\section*{Oxygen profile after two anneals with different surface solubilities}

\subsection*{1. Premises and conventions}

A crystalline semiconductor wafer contains dissolved oxygen. It is annealed first in argon, then in an oxidizing ambient. The depth $x$ is measured from the surface into the crystal, and $C(x,t)$ is the number of dissolved oxygen atoms per volume. The premises are:

\begin{enumerate}
\item The wafer is thick: the crystal fills $x>0$, and $C$ stays bounded. Section 7 gives the error of this premise for a finite wafer.
\item Oxygen moves by Fick's law with a diffusivity $D(t)>0$ that depends on neither $x$ nor $C$. It equals $D_1$ in the first anneal and $D_2$ in the second.
\item No oxygen precipitates and none is trapped, so the surface is the sole sink or source.
\item At the start $C=C_0$ for all $x>0$.
\item The surface is in local equilibrium with its surroundings. This holds $C(0,t)$ at $C_1$ during the first anneal, of duration $t_1$, and at $C_2$ during the second, of duration $t_2$.
\item The surface plane stays at $x=0$; its recession by oxidation is left out. No diffusion takes place between the anneals.
\end{enumerate}

The values $C_1$ and $C_2$ are called surface solubilities. During oxidation, $C_2$ is the concentration on the crystal side of the oxide interface. Define
\begin{equation}
S_1=D_1t_1,\qquad S_2=D_2t_2,\qquad S=S_1+S_2 .
\label{eq:S}
\end{equation}
Each of these has the dimension of an area.

\subsection*{2. Removing the diffusivity}

Let $J$ be the oxygen flux in the direction of increasing $x$. Fick's law and conservation of oxygen read
\begin{equation}
J=-D(t)\frac{\partial C}{\partial x},\qquad
\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}
=D(t)\frac{\partial^2 C}{\partial x^2}.
\label{eq:fick}
\end{equation}
Replace time by
\begin{equation}
s(t)=\int_0^t D(t')\,dt',\qquad \frac{\partial C}{\partial t}=D(t)\frac{\partial C}{\partial s}.
\end{equation}
Since $D>0$, $s$ grows with $t$, and division by $D$ gives
\begin{equation}
\frac{\partial C}{\partial s}=\frac{\partial^2 C}{\partial x^2}.
\label{eq:heat}
\end{equation}
The first anneal covers $0<s<S_1$, the second $S_1<s<S$. The surface condition is
\begin{equation}
C(0,s)=\begin{cases}C_1,&0<s<S_1,\\ C_2,&S_1<s<S.\end{cases}
\label{eq:bc}
\end{equation}

\subsection*{3. Response to a unit step at the surface}

Seek $u(x,s)$ that obeys \eqref{eq:heat} with $u(x,0)=0$ for $x>0$ and $u(0,s)=1$ for $s>0$. These data contain no length, so try $u=f(\eta)$ with $\eta=x/(2\sqrt{s})$. Then
\begin{equation}
\frac{\partial u}{\partial s}=-\frac{\eta}{2s}f'(\eta),\qquad
\frac{\partial^2u}{\partial x^2}=\frac{1}{4s}f''(\eta),
\end{equation}
and \eqref{eq:heat} becomes
\begin{equation}
f''+2\eta f'=0\quad\Rightarrow\quad f'(\eta)=-A\,e^{-\eta^2}.
\end{equation}
For fixed $x>0$, $s\to0$ means $\eta\to\infty$, so $f(\infty)=0$ and
\begin{equation}
f(\eta)=A\int_\eta^\infty e^{-\xi^2}d\xi .
\end{equation}
The surface value $f(0)=A\sqrt{\pi}/2=1$ fixes $A=2/\sqrt{\pi}$. Hence
\begin{equation}
u(x,s)=\operatorname{erfc}\!\left(\frac{x}{2\sqrt{s}}\right),\qquad
\operatorname{erfc}\eta=\frac{2}{\sqrt{\pi}}\int_\eta^\infty e^{-\xi^2}d\xi .
\label{eq:step}
\end{equation}

\textbf{Uniqueness.} Let $w$ be the difference of two bounded solutions with the same data. It vanishes at $x=0$ for $s>0$, and tends to zero as $s\to0$ for each $x>0$. Its odd extension to $x<0$ solves \eqref{eq:heat} on the whole line. A bounded solution there follows from its values at any earlier $\varepsilon>0$ by
\begin{equation}
w(x,s)=\int_{-\infty}^{\infty}\frac{e^{-(x-y)^2/4(s-\varepsilon)}}{\sqrt{4\pi(s-\varepsilon)}}\,w(y,\varepsilon)\,dy .
\end{equation}
As $\varepsilon\to0$, $w(y,\varepsilon)\to0$ for each $y\neq0$ while $w$ stays bounded. By dominated convergence the integral tends to zero, so $w=0$. The jump of the data at the corner $x=0$, $s=0$ does no harm. The same argument applies to the second anneal with its start at $s=S_1$.

\subsection*{4. First anneal}

The constant $C_0$ solves \eqref{eq:heat}, and the equation is linear. The function
\begin{equation}
C(x,s)=C_0-(C_0-C_1)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{s}}\right),\qquad 0<s\le S_1,
\label{eq:first}
\end{equation}
starts at $C_0$ and has the surface value $C_1$. By uniqueness it is the profile during the first anneal.

\subsection*{5. Second anneal}

Continue the right side of \eqref{eq:first} to $s>S_1$ and call it $C_a(x,s)$. It is the profile that would result if the surface stayed at $C_1$. Write the true profile as $C=C_a+v$. Subtraction gives the problem for $v$:
\begin{equation}
\frac{\partial v}{\partial s}=\frac{\partial^2v}{\partial x^2},\qquad
v(x,S_1)=0,\qquad v(0,s)=C_2-C_1\quad(s>S_1).
\end{equation}
This is the step problem of Section 3, started at $s=S_1$ and multiplied by $C_2-C_1$:
\begin{equation}
v(x,s)=(C_2-C_1)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{s-S_1}}\right).
\end{equation}
At the end $s=S_1+S_2$, and the sum $C_a+v$ is
\begin{equation}
\boxed{\,C(x)=C_0-(C_0-C_1)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{S_1+S_2}}\right)
-(C_1-C_2)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{S_2}}\right)}
\label{eq:main}
\end{equation}
The first surface step, from $C_0$ to $C_1$, spreads through both anneals and carries $S_1+S_2$. The second step, from $C_1$ to $C_2$, spreads through the second anneal alone and carries $S_2$.

\textbf{Limits.}
\begin{itemize}
\item $x=0$: both error functions equal 1, and $C=C_2$.
\item $x\to\infty$: both vanish, and $C=C_0$.
\item $C_1=C_2$: one anneal with the total $S_1+S_2$ remains.
\item $S_2\to0$ at fixed $x>0$: the last term vanishes and \eqref{eq:first} at $s=S_1$ returns.
\item $S_1\to0$: the terms in $C_1$ cancel, leaving one anneal with surface value $C_2$.
\end{itemize}

\textbf{Second route.} Let $C_{\rm I}(y)$ be the profile \eqref{eq:first} at $s=S_1$. In the second anneal $C-C_2$ vanishes at the surface. Its odd extension spreads with the Gaussian kernel of the whole line, and folding the integral back to $y>0$ gives
\begin{equation}
C(x)=C_2+\int_0^\infty\frac{e^{-(x-y)^2/4S_2}-e^{-(x+y)^2/4S_2}}{\sqrt{4\pi S_2}}
\,\bigl[C_{\rm I}(y)-C_2\bigr]dy .
\label{eq:green}
\end{equation}
By uniqueness, \eqref{eq:green} and \eqref{eq:main} are the same function.

\subsection*{6. Consequences for refilling after outdiffusion}

Now let $C_1<C_2<C_0$: the first anneal drains the surface region, and the second raises the surface value again. Define
\begin{equation}
r=\frac{C_2-C_1}{C_0-C_1},\qquad 0<r<1,\qquad
\rho=r\sqrt{\frac{S_1+S_2}{S_2}} .
\end{equation}

\textbf{Slope.} With $d\operatorname{erfc}\eta/d\eta=-(2/\sqrt{\pi})e^{-\eta^2}$, \eqref{eq:main} gives
\begin{equation}
\frac{dC}{dx}=\frac{C_0-C_1}{\sqrt{\pi S}}e^{-x^2/4S}
-\frac{C_2-C_1}{\sqrt{\pi S_2}}e^{-x^2/4S_2}.
\label{eq:slope}
\end{equation}
Factor out the first term and use $1/S_2-1/S=S_1/(SS_2)$:
\begin{equation}
\frac{dC}{dx}=\frac{C_0-C_1}{\sqrt{\pi S}}e^{-x^2/4S}
\left[1-\rho\,\exp\!\left(-\frac{S_1x^2}{4SS_2}\right)\right].
\end{equation}
The bracket grows with $x$ and tends to 1. If $\rho\le1$, the slope is positive for all $x>0$. If $\rho>1$, the slope starts negative and changes sign once, so the profile has one minimum, at
\begin{equation}
x_m=2\sqrt{\frac{(S_1+S_2)S_2}{S_1}\ln\rho}\, .
\label{eq:xm}
\end{equation}

\textbf{When the minimum disappears.} The condition $\rho>1$ means $r^2(S_1+S_2)>S_2$, or
\begin{equation}
S_2<S_*=\frac{r^2}{1-r^2}\,S_1 .
\label{eq:sstar}
\end{equation}
At $x=0$ the flux is $J=-D_2\,dC/dx$. Oxygen therefore enters the crystal while $S_2<S_*$ and leaves it once $S_2>S_*$.

\textbf{Undersaturated zone.} Suppose that the precipitate phase is the oxide that covers the surface, and leave out interface energy and stress. Then $C_2$ is also the equilibrium concentration next to a precipitate, and an oxide particle placed where $C<C_2$ would dissolve. For $\rho>1$ the profile starts at $C_2$, falls until $x_m$, then rises to $C_0>C_2$. It thus crosses $C_2$ once more, at a depth $x_u>x_m$ given by
\begin{equation}
(C_0-C_1)\operatorname{erfc}\!\left(\frac{x_u}{2\sqrt{S}}\right)
-(C_2-C_1)\operatorname{erfc}\!\left(\frac{x_u}{2\sqrt{S_2}}\right)=C_0-C_2 .
\label{eq:xu}
\end{equation}
The zone $0<x<x_u$ is undersaturated. For $\rho\le1$ the profile rises from $C_2$ throughout, and no such zone exists. Beyond $x_u$ the crystal is supersaturated, and the absence of precipitates there is premise 3.

\textbf{Oxygen balance.} Exchange of the order of integration gives
\begin{equation}
\int_0^\infty\operatorname{erfc}\eta\,d\eta
=\frac{2}{\sqrt{\pi}}\int_0^\infty\xi e^{-\xi^2}d\xi=\frac{1}{\sqrt{\pi}} .
\end{equation}
The oxygen lost per surface area since the start is therefore
\begin{equation}
Q=\int_0^\infty(C_0-C)\,dx
=\frac{2}{\sqrt{\pi}}\left[(C_0-C_1)\sqrt{S_1+S_2}-(C_2-C_1)\sqrt{S_2}\right].
\label{eq:Q}
\end{equation}
Its derivative with respect to $S_2$ equals the slope \eqref{eq:slope} at $x=0$, as conservation requires. So $Q$ falls during the second anneal until $S_2=S_*$, and rises afterwards.

\subsection*{7. Finite thickness}

Let a wafer of thickness $W$ have both faces held at $C_1$, then at $C_2$. Let $u_W$ be its response to a unit step on both faces, and $u$ the half-space response \eqref{eq:step}. On the faces $u(x,s)$ is at most 1, and $u(x,s)+u(W-x,s)$ is at least 1. All three functions start at zero inside. The maximum principle for bounded solutions, which admits jumps at the corners, gives
\begin{equation}
u(x,s)\le u_W(x,s)\le u(x,s)+u(W-x,s).
\end{equation}
The steps of Sections 4 and 5 hold with $u_W$ in place of $u$. The profile $C_W$ of the finite wafer hence obeys
\begin{equation}
|C_W-C|\le|C_0-C_1|\operatorname{erfc}\!\left(\frac{W-x}{2\sqrt{S}}\right)
+|C_2-C_1|\operatorname{erfc}\!\left(\frac{W-x}{2\sqrt{S_2}}\right).
\label{eq:bound}
\end{equation}
The bound grows with $x$, so its value at $x=W/2$ covers the whole front half.

\subsection*{8. Illustration: argon, then an oxidizing ambient}

A model wafer of thickness 0.08 cm starts with $C_0=$ 8 × 10¹⁷ cm$^{-3}$. It spends 7200 s in argon and then 900 s in an oxidizing ambient at the same temperature. The assumed surface values are $C_1=$ 10¹⁷ cm$^{-3}$ in argon and $C_2=$ 5 × 10¹⁷ cm$^{-3}$ under the oxide. The assumed diffusivity, $D=$ 3 × 10⁻¹⁰ cm$^2$/s, serves for both anneals because the temperature is the same and $D$ is taken as independent of the ambient. The results are those of the model.

\textbf{Diffusion areas.} From \eqref{eq:S}, $S_1=$ 216 $\mu$m$^2$ and $S_2=$ 27 $\mu$m$^2$. The lengths in \eqref{eq:main} are $2\sqrt{S_1+S_2}=$ 31.2 $\mu$m and $2\sqrt{S_2}=$ 10.4 $\mu$m.

\textbf{Thickness.} At $x=W/2$ the bound \eqref{eq:bound}, divided by $C_0$, is below 10⁻⁶. The half-space profile therefore holds in the front half to that accuracy.

\textbf{Profile.} Equations \eqref{eq:first} and \eqref{eq:main} give:

\begin{center}
\begin{tabular}{rrr}
\hline
$x$ ($\mu$m) & $C$ after argon (cm$^{-3}$) & $C$ after both (cm$^{-3}$)\\
\hline
0 & 10¹⁷ & 5 × 10¹⁷\\
5 & 2.33 × 10¹⁷ & 4.24 × 10¹⁷\\
10 & 3.59 × 10¹⁷ & 4.14 × 10¹⁷\\
20 & 5.65 × 10¹⁷ & 5.48 × 10¹⁷\\
40 & 7.62 × 10¹⁷ & 7.51 × 10¹⁷\\
\hline
\end{tabular}
\end{center}

\textbf{Minimum.} Here $r=$ 0.571 and $\rho=$ 1.71, which exceeds 1. Equation \eqref{eq:xm} places the minimum at $x_m=$ 8.09 $\mu$m, where $C=$ 4.09 × 10¹⁷ cm$^{-3}$. By \eqref{eq:sstar}, divided by $D$, the minimum would reach the surface and vanish after 3490 s of oxidation.

\textbf{Undersaturated zone.} The root of \eqref{eq:xu} is $x_u=$ 17.0 $\mu$m. Between the surface and this depth the model crystal is undersaturated with respect to the oxide.

After 900 s of oxidation the profile dips below $C_2$ near the surface and crosses it again at $x_u$, whereas after 7200 s of oxidation it rises from the surface throughout. The curves show $C(x)$ after the argon anneal and after each of these oxidation times, with $t_1$, $D$, $C_0$, $C_1$ and $C_2$ fixed at the values above; the horizontal line marks $C_2$.

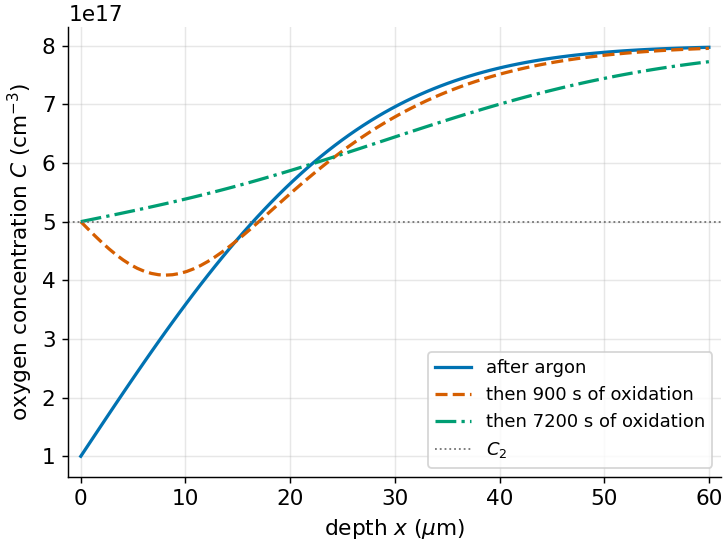

\textbf{Balance.} After argon alone the loss is 1.16 × 10¹⁵ cm$^{-2}$. After both anneals \eqref{eq:Q} gives $Q=$ 9.97 × 10¹⁴ cm$^{-2}$. The oxidizing anneal has thus returned a net 1.64 × 10¹⁴ cm$^{-2}$ to the crystal.